# Does a random-anisotropy magnet approach saturation as $H^{-2}$ or as $H^{-1/2}$?

## Question

I want to describe magnetisation curves of amorphous Gd–Y–Ag and Dy–Gd–Ni with a random-anisotropy model. If each moment turns towards its own local easy axis, I get a deficit $\delta M\propto H^{-2}$. If exchange ties neighbouring moments together, I get $\delta M\propto H^{-1/2}$. How do both laws follow from one calculation, and how do I extract the anisotropy field and the exchange field from readings?

## Answer

Both laws are limits of one expression. For a three-dimensional magnet whose easy axes have an exponential correlator of length $R_a$, it reads

$$\frac{\delta M}{M_s}=\frac{H_r^2}{15}\,\frac{1}{\sqrt H\,\bigl(\sqrt H+\sqrt{H_{ex}}\bigr)^3},\qquad H_r=\frac{K}{\tfrac12\mu_0M_s},\qquad H_{ex}=\frac{A}{\tfrac12\mu_0M_sR_a^2}.$$

For $H\gg H_{ex}$ the right side falls as $H^{-2}$, and for $H\ll H_{ex}$ as $H^{-1/2}$. The problems below build this expression and then use it on models of the two alloys.

**Conventions and premises.** Units are SI. The unit vector $\mathbf m=\mathbf M/M_s$ gives the direction of the magnetisation, and the unit vector $\mathbf n(\mathbf r)$ gives the local easy axis. The constants $A>0$, $K>0$ and $M_s$ are uniform. The internal field $H>0$ is uniform and points along $z$. The dipolar fields made by the small ripples of $\mathbf m$ are left out of the model. Both vectors have three components, while they vary along $d$ space coordinates, with $d=1,2,3$. Fourier transforms follow $C(\mathbf k)=\int d^dr\,e^{-i\mathbf k\cdot\mathbf r}C(\mathbf r)$. I write $\eta=\delta M/M_s=1-\langle m_z\rangle$.

---

### Problem 1: the linear equation for the tilt

The energy density is

$$e=A\sum_i|\partial_i\mathbf m|^2-K(\mathbf n\cdot\mathbf m)^2-\mu_0M_sH\,m_z .$$

Find the transverse part $\mathbf u=(m_x,m_y)$ to first order in $K$.

**Solution.** For $K=0$ the magnet is aligned with the field, so $\mathbf u$ starts at order $K$. The unit length of $\mathbf m$ gives $m_z=\sqrt{1-u^2}=1-u^2/2+\dots$. With $\mathbf n_\perp=(n_x,n_y)$, the anisotropy term expands as

$$-K(\mathbf n\cdot\mathbf m)^2=-Kn_z^2-2Kn_z\,\mathbf n_\perp\!\cdot\mathbf u+O(Ku^2).$$

The first term does not depend on $\mathbf u$, and the last is of order $K^3$. The gradient of $m_z$ enters the exchange energy at fourth order in $\mathbf u$. The part of $e$ of order $K^2$ is therefore

$$e_2=A\sum_i|\partial_i\mathbf u|^2+\tfrac12\mu_0M_sH\,u^2-2\,\mathbf u\cdot K\mathbf f,\qquad \mathbf f=n_z\mathbf n_\perp .$$

Setting its variation to zero gives $\tfrac12\mu_0M_sH\,\mathbf u-A\nabla^2\mathbf u=K\mathbf f$. Division by $\tfrac12\mu_0M_s$ leads to

$$\bigl(H-H_{ex}R_a^2\nabla^2\bigr)\mathbf u=H_r\,\mathbf f,\qquad \mathbf u_{\mathbf k}=\frac{H_r\,\mathbf f_{\mathbf k}}{H+H_{ex}R_a^2k^2}.$$

The product $H_{ex}R_a^2=A/(\tfrac12\mu_0M_s)$ does not contain $R_a$, so the equation holds before a correlation length is chosen.

This solution also shows when the tilt is small. The Green's function of the operator on the left is positive and integrates to $1/H$. Since $|\mathbf f|=|n_z|\sqrt{1-n_z^2}\le\frac12$, it follows that

$$|\mathbf u|\le\frac{H_r}{2H}.$$

The condition $H_r\ll H$ thus makes the tilt small everywhere.

---

### Problem 2: the statistics of the source

The magnet consists of cells. Within a cell $\mathbf n$ is constant, and the axes of different cells are independent and isotropic. The cell pattern is statistically homogeneous and independent of the axes. Find $\langle\mathbf f(\mathbf r)\cdot\mathbf f(\mathbf r')\rangle$.

**Solution.** Let $C(\mathbf r-\mathbf r')$ be the probability that the two points lie in the same cell. Then $C(0)=1$ and $C\ge0$.

If the points lie in different cells, the average factorises into $\langle\mathbf f\rangle\cdot\langle\mathbf f\rangle$. This vanishes, because the azimuth of $\mathbf n_\perp$ is uniform.

If they lie in the same cell, the average is $\langle n_z^2(1-n_z^2)\rangle$. For an isotropic axis $n_z$ is uniform on $[-1,1]$, so $\langle n_z^2\rangle=\frac13$ and $\langle n_z^4\rangle=\frac15$. Hence

$$\langle\mathbf f(\mathbf r)\cdot\mathbf f(\mathbf r')\rangle=\Bigl(\frac13-\frac15\Bigr)C(\mathbf r-\mathbf r')=\frac{2}{15}\,C(\mathbf r-\mathbf r').$$

---

### Problem 3: the deficit as an integral over wavevectors

Combine the two results into a formula for $\eta$.

**Solution.** The deficit is $\eta=\langle1-\sqrt{1-u^2}\rangle=\frac12\langle u^2\rangle$ to order $K^2$. For a homogeneous random field, the power spectrum is the Fourier transform of the correlator (Wiener–Khinchin theorem). The spectrum of $\mathbf f$ is therefore $\frac{2}{15}C(\mathbf k)$. The linear response of Problem 1 multiplies it by the square of the response factor:

$$\langle u^2\rangle=\frac{2H_r^2}{15}\int\frac{d^dk}{(2\pi)^d}\,\frac{C(\mathbf k)}{(H+H_{ex}R_a^2k^2)^2}.$$

Half of this is the deficit:

$$\boxed{\;\eta=\frac{H_r^2}{15}\int\frac{d^dk}{(2\pi)^d}\,\frac{C(\mathbf k)}{(H+H_{ex}R_a^2k^2)^2}\;}$$

The factor $\frac1{15}$ is the product of $\frac12$ from the unit length of $\mathbf m$ and $\frac2{15}$ from the isotropic axes.

---

### Problem 4: the high-field law

Let $C(\mathbf r)$ be integrable and continuous at the origin. Find $\eta$ for $H/H_{ex}\to\infty$.

**Solution.** Take $H^{-2}$ out of the integral:

$$\eta=\frac1{15}\Bigl(\frac{H_r}{H}\Bigr)^2\int\frac{d^dk}{(2\pi)^d}\,\frac{C(\mathbf k)}{\bigl[1+(H_{ex}/H)R_a^2k^2\bigr]^2}.$$

A power spectrum is non-negative, so $C(\mathbf k)\ge0$, and its integral is $C(\mathbf r=0)=1$. The denominator is at least 1 and tends to 1 at each fixed $k$. By dominated convergence the integral tends to 1, and

$$\eta\to\frac1{15}\Bigl(\frac{H_r}{H}\Bigr)^2\qquad(H\gg H_{ex}).$$

The details of $C$ have dropped out. The same bound on the denominator shows that, at order $K^2$, exchange can lower $\eta$ below this law but cannot raise it.

---

### Problem 5: the low-field law in $d$ dimensions

Find $\eta$ for $H/H_{ex}\to0$ within the expansion in $K$.

**Solution.** The response factor defines the length

$$\ell=R_a\sqrt{H_{ex}/H}=\sqrt{A/(\tfrac12\mu_0M_sH)} .$$

Substitute $\mathbf k=\mathbf q/\ell$:

$$\eta=\frac{H_r^2}{15H^2\ell^d}\int\frac{d^dq}{(2\pi)^d}\,\frac{C(\mathbf q/\ell)}{(1+q^2)^2}.$$

As $\ell\to\infty$, the correlator in the integrand tends to its value at zero wavevector. That value is the correlation volume $V_c=\int d^dr\,C(\mathbf r)$. It also bounds $C(\mathbf k)$ from above, since $C(\mathbf r)\ge0$. The remaining integral converges for $d<4$. With $(1+q^2)^{-2}=\int_0^\infty t\,e^{-t(1+q^2)}dt$, the integral over $\mathbf q$ is Gaussian and gives $(4\pi t)^{-d/2}$. Therefore

$$J_d=\int\frac{d^dq}{(2\pi)^d}\frac1{(1+q^2)^2}=\frac{1}{(4\pi)^{d/2}}\int_0^\infty t^{1-d/2}e^{-t}dt=\frac{\Gamma(2-d/2)}{(4\pi)^{d/2}} .$$

This yields $J_1=\frac14$, $J_2=\frac1{4\pi}$ and $J_3=\frac1{8\pi}$. The deficit becomes

$$\eta\to\frac1{15}\Bigl(\frac{H_r}{H}\Bigr)^2\frac{J_dV_c}{\ell^d}
=\frac{J_d}{15}\,\frac{V_c}{R_a^d}\,\frac{H_r^2}{H_{ex}^{d/2}}\,H^{-(4-d)/2}\qquad(H\ll H_{ex}).$$

The first form explains the change of exponent. A region of size $\ell$ holds about $\ell^d/V_c$ independent axes. Their mean-square torque per volume is reduced by that number. Since $\ell\propto H^{-1/2}$, the reduction contributes a factor $H^{d/2}$. In three dimensions the law is $H^{-1/2}$.

The tilt bound of Problem 1 asks for $H_r\ll H$, so a sufficient window for this law is $H_r\ll H\ll H_{ex}$.

---

### Problem 6: the whole curve for an exponential correlator

In three dimensions, let the cells be cut out by an isotropic Poisson process of random planes. Find $\eta$ at any ratio $H/H_{ex}$.

**Solution.** The cells are convex, so two points share a cell exactly when no plane crosses the segment between them. The number of crossings is Poisson distributed with a mean proportional to the separation $r$. Call this mean $r/R_a$, which defines $R_a$. The probability of no crossing is

$$C(r)=e^{-r/R_a}.$$

Set $\kappa=1/\ell=\sqrt{H/H_{ex}}/R_a$. The function $1/(k^2+\kappa^2)$ is the transform of $e^{-\kappa r}/(4\pi r)$. Applying $-\partial/\partial(\kappa^2)=-(2\kappa)^{-1}\partial/\partial\kappa$ to both shows that

$$\frac1{(k^2+\kappa^2)^2}\quad\text{is the transform of}\quad\frac{e^{-\kappa r}}{8\pi\kappa}.$$

By Parseval's theorem the integral of Problem 3 turns into one over $r$:

$$\int\frac{d^3k}{(2\pi)^3}\frac{C(k)}{(H+H_{ex}R_a^2k^2)^2}
=\frac{1}{H_{ex}^2R_a^4}\int_0^\infty4\pi r^2\,\frac{e^{-(\kappa+1/R_a)r}}{8\pi\kappa}\,dr
=\frac{1}{H_{ex}^2R_a^4\,\kappa\,(\kappa+1/R_a)^3}.$$

With $p=\kappa R_a=\sqrt{H/H_{ex}}$ the deficit is

$$\boxed{\;\eta=\frac{H_r^2}{15H_{ex}^2}\,\frac1{p(1+p)^3}=\frac{H_r^2}{15}\,\frac1{\sqrt H(\sqrt H+\sqrt{H_{ex}})^3}\;}$$

For $p\to\infty$ this is $H_r^2/(15H^2)$, as in Problem 4. For $p\to0$ it is $H_r^2/(15H_{ex}^{3/2}H^{1/2})$. Problem 5 gives the same, because $V_c=8\pi R_a^3$ makes $J_3V_c/R_a^3=1$.

---

### Problem 7: the local exponent and a straight-line plot

Find the local exponent $\nu=-d\ln\eta/d\ln H$. Then find variables in which the curve of Problem 6 is a straight line.

**Solution.** From $\ln\eta=\text{const}-\ln p-3\ln(1+p)$ and $\ln H=2\ln p+\text{const}$,

$$\nu=\frac12\Bigl(1+\frac{3p}{1+p}\Bigr)=\frac{1+4p}{2(1+p)}.$$

It rises steadily from the exponent of the low-field law to that of the high-field law, and it equals $\frac54$ at $H=H_{ex}$. The distance to the upper limit is $2-\nu=\frac{3}{2(1+p)}$. To bring it down to 0.1, the field has to reach $H/H_{ex}=$ 196. A log–log slope between these two exponents is thus a property of the crossover and needs no further mechanism in this model.

The local exponent climbs gradually from near $\frac12$ to near 2, and the crossover stretches over several decades of field on both sides of $H=H_{ex}$. The curve shows $\nu$ against $H/H_{ex}$ for the exponential correlator in three dimensions, to leading order in $K$, and the horizontal lines mark the exponents of the two limiting laws.

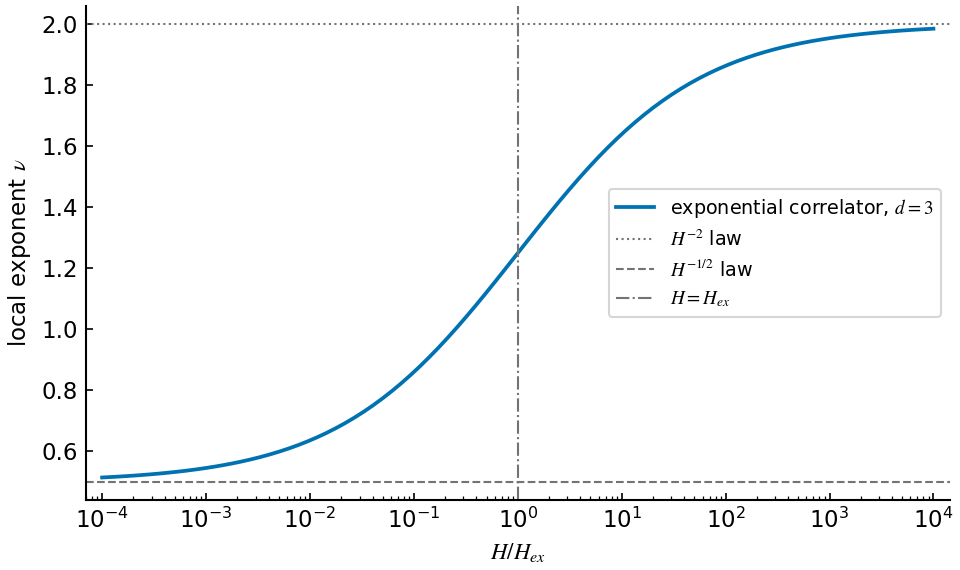

For the straight line, multiply $\eta$ by $\sqrt H$ and take the power $-\frac13$:

$$Y\equiv(\eta\sqrt H)^{-1/3}=s\,\bigl(\sqrt H+\sqrt{H_{ex}}\bigr),\qquad s=\Bigl(\frac{15}{H_r^2}\Bigr)^{1/3}.$$

Plotted against $\sqrt H$, the quantity $Y$ has the slope $s$, which gives $H_r$. The intercept divided by the slope gives $\sqrt{H_{ex}}$.

The expression for $\eta$ depends on ratios of fields alone. Each field may therefore be replaced by $\mu_0$ times the field, in tesla.

---

### Problem 8: a model of amorphous Gd–Y–Ag

A model alloy of this kind has the assumed values $M_s=$ 5 × 10⁵ A/m, $A=$ 10⁻¹² J/m, $K=$ 10⁴ J/m³ and $R_a=$ 2 nm. Find its deficit at internal fields $\mu_0H$ of 0.1, 1 and 10 T, and compare it with the two limiting laws.

**Solution.** By their definitions, the characteristic fields are

- $\mu_0H_r=$ 0.0400 T,
- $\mu_0H_{ex}=$ 1 T.

The ratio of $\eta$ to the $H^{-2}$ law is $(1+1/p)^{-3}$, and its ratio to the $H^{-1/2}$ law is $(1+p)^{-3}$. Both follow from Problem 6.

| $\mu_0H$ (T) | $\eta$ | $\eta$ / ($H^{-2}$ law) | $\eta$ / ($H^{-1/2}$ law) | $\nu$ |
|---|---|---|---|---|
| 0.1 | 1.48 × 10⁻⁴ | 0.0139 | 0.439 | 0.860 |
| 1 | 1.33 × 10⁻⁵ | 0.125 | 0.125 | 1.25 |
| 10 | 4.68 × 10⁻⁷ | 0.439 | 0.0139 | 1.64 |

At the lowest field the averaging length $\ell$ is 6.32 nm, and the tilt bound $H_r/(2H)$ is 0.200. In this range a single power law does not describe the model curve: the local exponent changes from row to row.

---

### Problem 9: from readings to fields in a model of amorphous Dy–Gd–Ni

For a second model alloy, two made-up readings are given: $\eta_1=$ 1.12 × 10⁻³ at $\mu_0H_1=$ 2 T and $\eta_2=$ 1.26 × 10⁻⁴ at $\mu_0H_2=$ 10 T. Find $H_r$ and $H_{ex}$, then $K$ and $A$ for the assumed values $M_s=$ 8 × 10⁵ A/m and $R_a=$ 1 nm.

**Solution.** Measure $\mu_0H$ in tesla and use the straight line of Problem 7. The two ordinates are $Y_1=$ 8.579 and $Y_2=$ 13.59. The slope is

$$s=\frac{Y_2-Y_1}{\sqrt{\mu_0H_2}-\sqrt{\mu_0H_1}},$$

which comes to 2.87. The two fields follow:

- $\sqrt{\mu_0H_{ex}}=Y_1/s-\sqrt{\mu_0H_1}$ gives $\mu_0H_{ex}=$ 2.49 T,
- $\mu_0H_r=\sqrt{15/s^3}$ gives 0.798 T.

The definitions of the fields then yield the constants of the model:

- $K=\frac12M_s\,\mu_0H_r=$ 3.19 × 10⁵ J/m³,
- $A=\frac12M_sR_a^2\,\mu_0H_{ex}=$ 9.97 × 10⁻¹³ J/m.

The value of $K$ does not depend on $R_a$, whereas $A$ scales as $R_a^2$. At the lower field the tilt bound $H_r/(2H)$ is 0.199.

A third reading would test the model. At $\mu_0H=$ 5 T the fitted curve predicts $\eta=$ 3.42 × 10⁻⁴.

Suppose instead that the reading at 10 T is put into the $H^{-2}$ law alone. The result is $\mu_0H\sqrt{15\eta}=$ 0.435 T in place of 0.798 T. By Problem 6 this shortcut multiplies the anisotropy field by $(1+\sqrt{H_{ex}/H})^{-3/2}$, which is below 1 at every finite field. The straight line removes that bias, because it determines the exchange field from the same readings.